Carrier lifetime from open-circuit voltage decay

A light pulse fills the base of a silicon solar cell with excess carriers. After the pulse the cell stays at open circuit, the carriers recombine, and the terminal voltage V falls. The lifetime τ of the excess carriers follows from the slope:

   τ = m (kT/q) / |dV/dt|

with m = 1 at low injection and m = 2 at high injection, for V well above kT/q. The derivation below also gives m between these limits and the condition under which charge in the junction can be left out.

1. Conventions and premises

q is the positive elementary charge, k is the Boltzmann constant and T is the absolute temperature. V_T = kT/q is the thermal voltage, and u = V/V_T. V is the potential of the p contact minus that of the n contact, so it is positive under light. Logarithms are natural.

The cell has a thin n-type emitter on a p-type base of thickness W. The coordinate x runs from the junction edge of the base (x = 0) to its rear face (x = W). In equilibrium the base holds n₀ electrons and p₀ holes per volume, with n₀p₀ = nᵢ². The premises are:

(a) The light ends abruptly at t = 0, and generation is zero afterwards. T is constant.
(b) The terminals carry no current before or after t = 0, and there is no shunt path. All quantities depend on x and t alone.
(c) The base is neutral and has no traps that hold charge. Excess electrons and holes therefore have equal densities: n = n₀ + Δn and p = p₀ + Δn.
(d) Carriers obey Boltzmann statistics, and nᵢ does not depend on Δn.
(e) The electron quasi-Fermi level is flat from the emitter contact to x = 0. The rear contact is ohmic for holes.
(f) Carriers recombine in the base at the rate Δn/τ per volume. There is no recombination in the emitter, in the junction or at the rear face.
(g) The charge stored in the emitter and in the junction does not change. Section 6 drops this premise for the junction.
(h) Δn is uniform across the base. Section 5 derives how long after the pulse this holds at low injection.

2. From carrier density to voltage

A terminal potential is −1/q times the Fermi level of its contact. Call the electron quasi-Fermi level E_n and the hole quasi-Fermi level E_p. The n contact sits at E_n and the p contact at E_p, so

   qV = E_n − E_p.

The uniform base carries no current and has no density gradient. Its quasi-Fermi levels are therefore flat, and the same difference applies at every x in the base. Boltzmann statistics then give

   n p = nᵢ² exp(u).

Inserting n and p from premise (c) and taking the logarithm gives

   V = V_T ln[ (n₀ + Δn)(p₀ + Δn) / (n₀p₀) ].   (1)

There is no ohmic term in (1), because the terminal current is zero. If a terminal current I, counted positive into the p contact, had flowed through a series resistance R_s until t = 0, the terminal voltage before turn-off would have contained the extra term I R_s. That term vanishes with the current. The slope must then be read after this step, where (1) applies.

3. From recombination to the slope

Consider the electrons in the base per unit area. None cross x = 0, by premises (f) and (g), and none are lost at x = W. Integrating the continuity equation from 0 to W removes the flux term, which leaves

   d/dt ∫ Δn dx = −∫ (Δn/τ) dx.

For uniform Δn both integrals are W times the integrand, so

   dΔn/dt = −Δn/τ.   (2)

Differentiating (1) with respect to Δn gives

   dV/dΔn = V_T [ 1/(n₀ + Δn) + 1/(p₀ + Δn) ].

The chain rule with (2) then yields

   dV/dt = −V_T m/τ,   m = Δn/(n₀ + Δn) + Δn/(p₀ + Δn).   (3)

Both terms of m are positive, so V falls and |dV/dt| = −dV/dt. Solving for the lifetime gives

   τ = m V_T / |dV/dt|.   (4)

Equation (2) uses the recombination rate at one instant. If τ depends on Δn, (4) therefore gives the value of τ that belongs to the density at that instant.

4. The factor m

Let s = n₀ + p₀. Adding the two fractions in (3) gives

   m = Δn (s + 2Δn) / [ (n₀ + Δn)(p₀ + Δn) ].

By (1) the denominator equals nᵢ² exp(u). Multiplying it out gives nᵢ² + Δn(s + Δn), hence

   Δn (s + Δn) = nᵢ² [exp(u) − 1].   (5)

Now replace Δn in the numerator of m by nᵢ² [exp(u) − 1]/(s + Δn). The factor nᵢ² cancels:

   m = [1 − exp(−u)] (s + 2Δn)/(s + Δn).   (6)

The first factor depends on the voltage alone. The second rises from 1 to 2 as Δn/s grows from zero to infinity. Three limits follow.

Low injection, V well above V_T. Here Δn ≪ s and exp(−u) ≪ 1. Both factors tend to 1, so m = 1 and

   τ = (kT/q) / |dV/dt|.

In this range the product np grows in proportion to Δn, because p stays near p₀.

High injection. Here Δn ≫ s. Since n₀p₀ = nᵢ², the sum s is at least 2nᵢ. Equation (5) then gives exp(u) − 1 ≥ 4Δn(s + Δn)/s², which is large. The first factor therefore tends to 1 and the second to 2, so m = 2 and

   τ = 2 (kT/q) / |dV/dt|.

Here n and p both follow Δn, and np grows as Δn². The same relative loss of carriers changes the logarithm twice as much.

Low voltage. For V ≪ V_T, (5) gives Δn ≪ s, and (6) reduces to m = u. Equation (3) becomes dV/dt = −V/τ. With constant τ, the end of the decay is exponential in time. Setting m = 1 there would return V_T/|dV/dt| = τ V_T/V, which exceeds τ. This is why the slope formula with m = 1 needs V well above V_T.

For constant τ, the low- and high-injection limits each give a straight line of V against t. The line at high injection is twice as steep.

Between the limits, m follows from the measured voltage. Equation (5) is quadratic in Δn, and its positive root is

   Δn = (r − s)/2,   r = √{ s² + 4nᵢ² [exp(u) − 1] }.   (7)

Since s + 2Δn = r and s + Δn = (s + r)/2, (6) becomes

   m = [1 − exp(−u)] · 2r/(s + r).   (8)

The factor m from (8) is plotted against the voltage V for three assumed hole densities p₀, at T = 300 K and with an assumed nᵢ = 10¹⁰ cm⁻³. Each curve rises from zero to a plateau at m = 1 and then climbs towards 2. The larger p₀ is, the higher the voltage up to which m = 1 can be used.

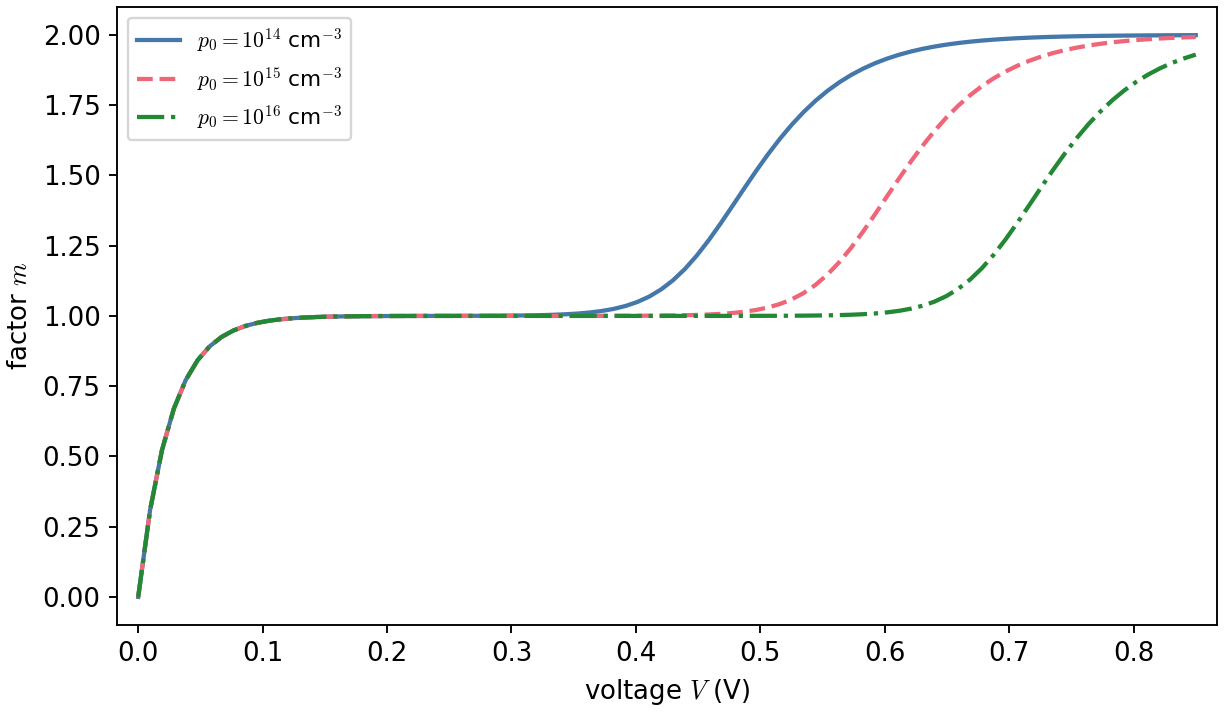

5. When the base has become uniform

Light may create more carriers near one face than near the other. Suppose that low injection holds from t = 0 on, that τ and the electron diffusion coefficient D are constant, and that electron drift is left out. Then

   ∂Δn/∂t = D ∂²Δn/∂x² − Δn/τ,

with ∂Δn/∂x = 0 at both faces, because no electrons cross them. The functions cos(jπx/W), with j = 0, 1, 2, …, meet these boundary conditions. Inserting one of them shows that its amplitude decays at the rate

   1/τ + j²/t_d,   t_d = W²/(π²D).

The term j = 0 is the mean density, which decays at the rate 1/τ. Relative to it, term j shrinks as exp(−j²t/t_d).

The initial density is nowhere negative. Its cosine coefficients, (2/W) ∫ Δn cos(jπx/W) dx for j ≥ 1, therefore cannot exceed twice the mean in magnitude. The relative departure δ of Δn from its mean, at any x, obeys

   |δ| ≤ 2 Σ exp(−j²t/t_d) ≤ 2 Σ exp(−jt/t_d) = 2/[exp(t/t_d) − 1],   (9)

where the sums run over j ≥ 1. The second inequality holds because j² ≥ j, and the last step sums a geometric series. The base is thus uniform once t ≫ t_d.

6. When base recombination controls the stored charge

Now let the junction charge change. Take an abrupt junction with a heavily doped emitter, a depletion layer of width w in the base, an acceptor density N = p₀ − n₀ and a diffusion voltage V_d. Let ε be the permittivity. Low injection is assumed, so that the hole density at the layer edge is close to N. Also w ≪ W, so that W can be held fixed. In the depletion approximation, integrating Poisson's equation across the layer gives

   V_d − V = qNw²/(2ε).

Differentiation gives qN dw = −(ε/w) dV. The layer widens as V falls, and its capacitance per area is C_j = ε/w.

A widening by dw pushes N dw holes per area into the neutral base. It also pushes equally many electrons into the neutral emitter. The emitter can neither store these electrons nor pass them to the open terminal, so they cross into the base. The base gains N dw/dt electrons per area and time. With Δn still uniform, the balance is

   qW dΔn/dt = −qWΔn/τ − C_j dV/dt.   (10)

The last term is positive during the decay, so the junction feeds the base and slows the fall of V.

From section 3, dV/dΔn = mV_T/Δn. The base therefore has the storage capacitance per area

   C_b = qW dΔn/dV = qWΔn/(mV_T).

Writing dΔn/dt in (10) as (dΔn/dV)(dV/dt) gives (C_b + C_j) |dV/dt| = qWΔn/τ. Since qWΔn = mV_T C_b,

   τ = [ mV_T/|dV/dt| ] / (1 + C_j/C_b).   (11)

Base recombination controls the decay when C_j ≪ C_b, and (11) then returns (4). As Δn falls, C_b falls with it, so the condition is a demand on the voltage at which the slope is read.

7. Numerical illustration: a silicon cell after a light pulse

The exercise gives T = 300 K and two readings after the light has ended:

   t₁ = 20 µs,   V₁ = 0.602 V
   t₂ = 40 µs,   V₂ = 0.589 V

The model cell has these assumed parameters: p₀ = 10¹⁶ cm⁻³, nᵢ = 10¹⁰ cm⁻³, W = 0.02 cm, D = 30 cm²/s and V_d = 0.9 V. For silicon the static dielectric constant is 11.7 (300 K; compiled value, Ioffe Institute). Low injection is assumed from t = 0 on.

Uniformity. The diffusion time is t_d = 1.35 µs. At t₁ the bound (9) is |δ| ≤ 7.4 × 10⁻⁷, so the base counts as uniform.

Slope. The two readings give

   |dV/dt| = (V₁ − V₂)/(t₂ − t₁) = 650 V/s.

With V_T = 0.02585 V and m = 1, the lifetime is

   τ = V_T/|dV/dt| = 39.8 µs.

Injection level. At the mean voltage 0.5955 V, (7) gives Δn = 9.99 × 10¹³ cm⁻³, which is below p₀ by a factor of 100. Equation (8) gives m = 1.010. The choice m = 1 is thus confirmed to within 2 percent.

Junction charge. At the same voltage, C_j = 5.22 × 10⁻⁸ F/cm² and C_b = 1.23 × 10⁻⁵ F/cm². Their ratio is 0.0043, so base recombination controls the decay.

Result. Equation (11), with this m and this ratio, gives

   τ = 40.0 µs.

As a check on the use of one mean voltage, (11) can be integrated between the readings for constant τ:

   (t₂ − t₁)/τ = ∫ (1 + C_j/C_b)/m du,   from V₂/V_T to V₁/V_T.

This gives τ = 40.0 µs, which agrees with the mean-voltage value to within one part in a thousand. The simple formula with m = 1 agrees with it to within 1 percent. The lifetime belongs to the model cell with the assumed parameters.